Question

Does a tighter electron-beam spot push my pattern further out of place?

An electron beam leaves E = 1 µJ of heat in a silicon membrane of thickness d = 2 µm, spread uniformly over a disc of radius a = 100 µm. Before this heat has spread, I write a feature at r₀ = 500 µm from the centre of the disc. How far has the material at that point moved? And which way, and by how much, does the displacement respond if I change one thing at a time:

1. put the same energy into a spot of another size or shape,
2. double the thickness,
3. use a membrane with other elastic constants,
4. hold the membrane in a frame, or cut its edge free,
5. wait before writing?

Can each response be predicted by an argument before it is calculated?

Answer

A tighter spot leaves your feature where it was. Outside the heated region of a large plate the material moves outward by

u = (1 + ν)αE/(2πρc d r),

where r is the distance from the centre, ν is Poisson's ratio, α the linear expansion coefficient and ρc the heat capacity per volume. The size and profile of the spot do not appear. All five responses follow from the derivation of this formula.

Premises

The membrane is a thin plate that stays flat and is in plane stress. It is linearly elastic and isotropic in its plane, with Young's modulus Y, and its properties do not depend on temperature. The temperature rise T(r) is axisymmetric and uniform through the thickness. No heat leaves through the faces, and the deformation does not act back on the temperature. The plate is in mechanical equilibrium at each instant. Except in change 4 it is infinite and unstressed far from the spot.

The displacement u counts as positive outward. A feature written at r₀ lands on material that returns to r₀ − u once the plate is cold, to first order in u. The placement error is therefore −u: it has the size of u and points toward the spot.

Where the formula comes from

With a prime for d/dr, the radial strain is u′ and the tangential strain is u/r. Hooke's law with thermal expansion gives the radial and tangential stresses

σᵣ = [Y/(1 − ν²)] [u′ + νu/r − (1 + ν)αT],
σₜ = [Y/(1 − ν²)] [u/r + νu′ − (1 + ν)αT].   (1)

Radial force balance requires σᵣ′ + (σᵣ − σₜ)/r = 0. On inserting (1), the factor Y/(1 − ν²) divides out and what remains is

[u′ + u/r − (1 + ν)αT]′ = 0.

The bracket is thus a constant, which we call 2B:

u′ + u/r = (1 + ν)αT + 2B.   (2)

The left side equals (ru)′/r. Multiply by r and integrate from the centre, where u vanishes. The integral of T that appears is fixed by the heat inside the radius r,

Q(r) = 2πρc d ∫₀ʳ T(s) s ds,

so that

u(r) = (1 + ν)αQ(r)/(2πρc d r) + Br.   (3)

The term Br is a uniform dilatation, whose stress does not fall off with distance, so B = 0 in the infinite plate. Outside the heated region Q = E, and

u = A/r,   with A = (1 + ν)αE/(2πρc d).   (4)

Equation (2) supplies the rule for the predictions. Its left side, the sum of the two strains, is the fractional gain in area. With B = 0, each patch of the plate gains area in proportion to the heat it holds, and a cold patch changes its shape but keeps its area. A circle of radius r must enclose the extra area 2πru made by the heat inside it. For each change, then, ask how much heat lies inside r₀, how much area each joule makes, and whether the edge adds a uniform dilatation.

The starting case

Take the membrane parallel to a (111) plane. The compiled stiffnesses of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). Inverting the stiffness matrix in Voigt notation gives the compliances S₁₁, S₁₂ and S₄₄; define Δ = S₁₁ − S₁₂ − S₄₄/2.

In a cubic crystal, a unit tensile stress along the unit vector n produces the strain S₁₂ + S₄₄/2 + ΔΣnᵢ⁴ along n and the strain S₁₂ + ΔΣnᵢ²mᵢ² along a perpendicular unit vector m, with components taken along the cube axes. The shear between the two directions is proportional to Σnᵢ³mᵢ. For any such pair in the (111) plane the three sums are 1/2, 1/6 and 0. The plate is therefore isotropic in its plane, with

1/Y = S₁₁ − Δ/2,   ν = −Y(S₁₂ + Δ/6).

This gives Y = 169 GPa and ν = 0.262.

The compiled expansion coefficient is α = 2.6 ppm/K (Kaye and Laby). For the heat capacity I take an assumed ρc = 1.6 J/(cm³ K), so the temperatures, stresses, displacements and times below are those of a model membrane with this value.

The disc is warmer than its surroundings by T₀ = E/(πa²ρc d) = 9.95 K. Equation (4) gives A = 0.163 µm², and the displacement at your writing point is

u₀ = A/r₀ = 0.326 nm.

Change 1: another spot

Prediction. Halving the radius makes the spot 4 times as hot over 1/4 of the area. The area gained is the same, so the writing point should not respond. The same holds for any axisymmetric rearrangement that keeps the heat inside r₀. If the spot is widened past r₀, part of the heat no longer counts and the displacement should fall.

Calculation. With radius a/2 the temperature rise is 39.8 K, and (3) gives 0.326 nm at r₀, as before. The rim of the spot does respond: it moves by A divided by the spot radius, which rises from 1.63 nm to 3.26 nm.

A parabolic profile 2T₀(1 − r²/a²) inside the radius a holds the same energy as the original disc. So does a uniform ring between a/2 and a with temperature rise 4T₀/3. Integrating these profiles in (3) gives 0.326 nm and 0.326 nm at r₀.

A uniform spot of radius 2r₀ has 1/4 of its heat inside r₀, and the displacement drops to 0.0816 nm. For a ring that lies wholly beyond r₀, Q(r₀) = 0 and the writing point does not move at all.

Where in the plate does the choice of spot matter? The plot shows u(r) from (3) for three uniform spots and the parabolic one, all with E = 1 µJ and d = 2 µm, and with a = 100 µm. The curves differ near the centre, but each joins the same line A/r at the rim of its spot, so at r₀ = 500 µm only the widest spot, which reaches past the writing point, gives a different displacement.

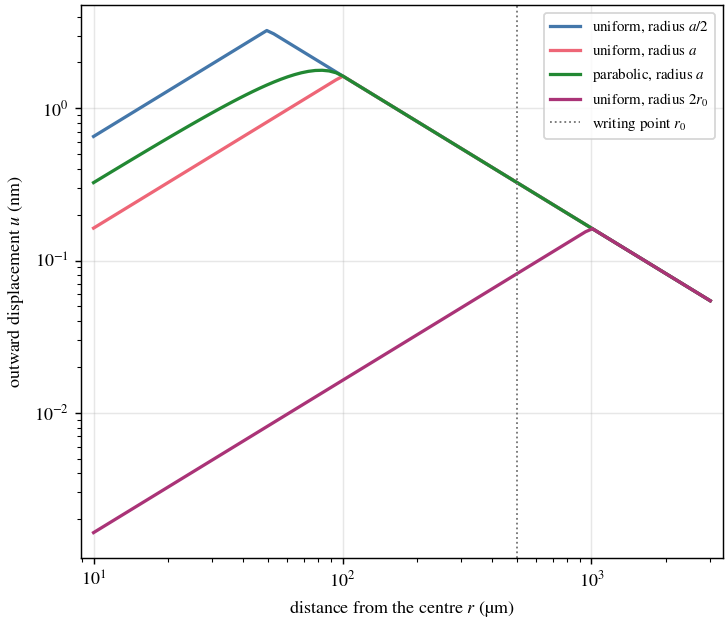

Change 2: twice the thickness

Prediction. A thicker plate resists with more force, but at a given temperature its hot part also pushes with more force, in the same proportion. The thickness is accordingly absent from (2), and it acts through the temperature: the same energy in twice the volume gives half the rise. The displacement should halve.

Calculation. At d = 4 µm and unchanged E, the disc warms by 4.97 K and (4) gives 0.163 nm.

Equation (4) contains E and d in the ratio E/d. Doubling E at the original thickness therefore gives 0.653 nm. If you instead keep the number of electrons fixed and suppose that each leaves the same energy per unit path length, E doubles along with d. The displacement is then 0.326 nm, and the thicker membrane gains you nothing.

Change 3: other elastic constants

Prediction. The hot disc and the cold plate around it act as two springs that meet at the rim with a common pressure p. The disc is under the stress −p in both directions, so by (1) its rim moves according to

u(a)/a = αT₀ − (1 − ν)p/Y.

In the cold plate u falls as 1/r. Putting this into (1) and setting σᵣ = −p at the rim gives

u(a)/a = (1 + ν)p/Y.

Raising Y stiffens both springs by the same factor, so it should raise the pressure and leave the displacement alone. Raising ν makes the disc harder to compress and the surrounding plate easier to push aside. Both effects should increase u.

Calculation. Equating the two expressions gives

p = YαT₀/2,   u(a) = (1 + ν)αT₀a/2.

With T₀ = E/(πa²ρc d), the second result is A/a, in agreement with (4). Doubling Y takes p from 2.18 MPa to 4.37 MPa and leaves u₀ unchanged. Raising Poisson's ratio to an assumed 0.35, with everything else fixed, multiplies u by the ratio of the two values of 1 + ν. The result is 0.349 nm, an increase of 7.0 %.

Change 4: a frame, or a free edge

Let the membrane end at a radius R = 2 mm, concentric with the spot.

Prediction. In the infinite plate the circle of radius R moves outward by A/R. A rigid frame has to push it back by that amount. The correction is a uniform contraction, which at r₀ amounts to (A/R)(r₀/R). Relative to A/r₀, the displacement should fall by the fraction r₀²/R².

For the free edge, note that u = A/r in (1) gives σᵣ = −YA/[(1 + ν)r²] in the cold region. The material beyond R thus presses inward on the material inside. Cutting it away removes that pressure, so the displacement should rise, again by a fraction proportional to r₀²/R².

Calculation. Outside the heated region (3) reads u = A/r + Br, and (1) gives

σᵣ = [Y/(1 − ν²)] [(1 + ν)B − (1 − ν)A/r²].

The rigid frame requires u(R) = 0, so B = −A/R². The free edge requires σᵣ(R) = 0, so B = (1 − ν)A/[(1 + ν)R²]. Hence

frame:   u = (A/r)(1 − r²/R²),
free edge:   u = (A/r)[1 + ((1 − ν)/(1 + ν)) r²/R²].   (5)

At r₀ the frame gives 0.306 nm, a decrease of 6.25 %. The free edge gives 0.338 nm, an increase of 3.65 %. Both corrections shrink by a factor of 4 when R is doubled, and neither depends on the temperature profile inside the spot.

By (5), the free plate as a whole gains the area 2πR u(R) = 2αE/(ρc d). This is the sum of the unconstrained expansions 2αT of all its patches.

Change 5: waiting

Prediction. Conduction at first rearranges the heat inside r₀, and change 1 showed that this has no effect there. The spot should therefore cool markedly while the writing point stays almost still. The displacement should fall once heat crosses the circle r₀.

With the compiled conductivity k = 130 W/(m K) (Ioffe Institute), the model's diffusivity is κ = k/(ρc) = 0.812 cm²/s. Heat spreads over a distance of about √(4κt) in a time t, so the fall should take a time of the order of r₀²/(4κ) = 0.769 ms.

Calculation. Replace the uniform disc by the Gaussian T₀ exp(−r²/a²), which has the same energy and the same central temperature. The fraction of its heat beyond r₀ is exp(−r₀²/a²) = 1.4 × 10⁻¹¹, and the replacement lowers the initial displacement by that fraction. The heat equation ∂T/∂t = κ(T″ + T′/r) then has the solution

T = [E/(πw²ρc d)] exp(−r²/w²),   w² = a² + 4κt.

The enclosed heat is Q(r) = E[1 − exp(−r²/w²)], and (3) with B = 0 gives

u(r, t) = (A/r)[1 − exp(−r²/w²)].   (6)

For three waiting times, the temperature rise at the centre and the displacement at r₀ are:

t = 0.1 ms:   2.34 K and 0.326 nm
t = 1 ms:   0.297 K and 0.172 nm
t = 10 ms:   0.0305 K and 0.0241 nm

After 0.1 ms the centre has lost 76.5 % of its temperature rise, while the displacement has lost 0.28 %. The displacement reaches u₀/2 when w² = r₀²/ln 2, that is, at

t = (r₀²/ln 2 − a²)/(4κ) = 1.08 ms,

which is of the predicted order. Doubling the conductivity would halve this time and leave the initial displacement unchanged. Once w is much larger than r₀, expanding the exponential in (6) gives u ≈ Ar₀/(4κt), so from then on each doubling of the wait halves the placement error.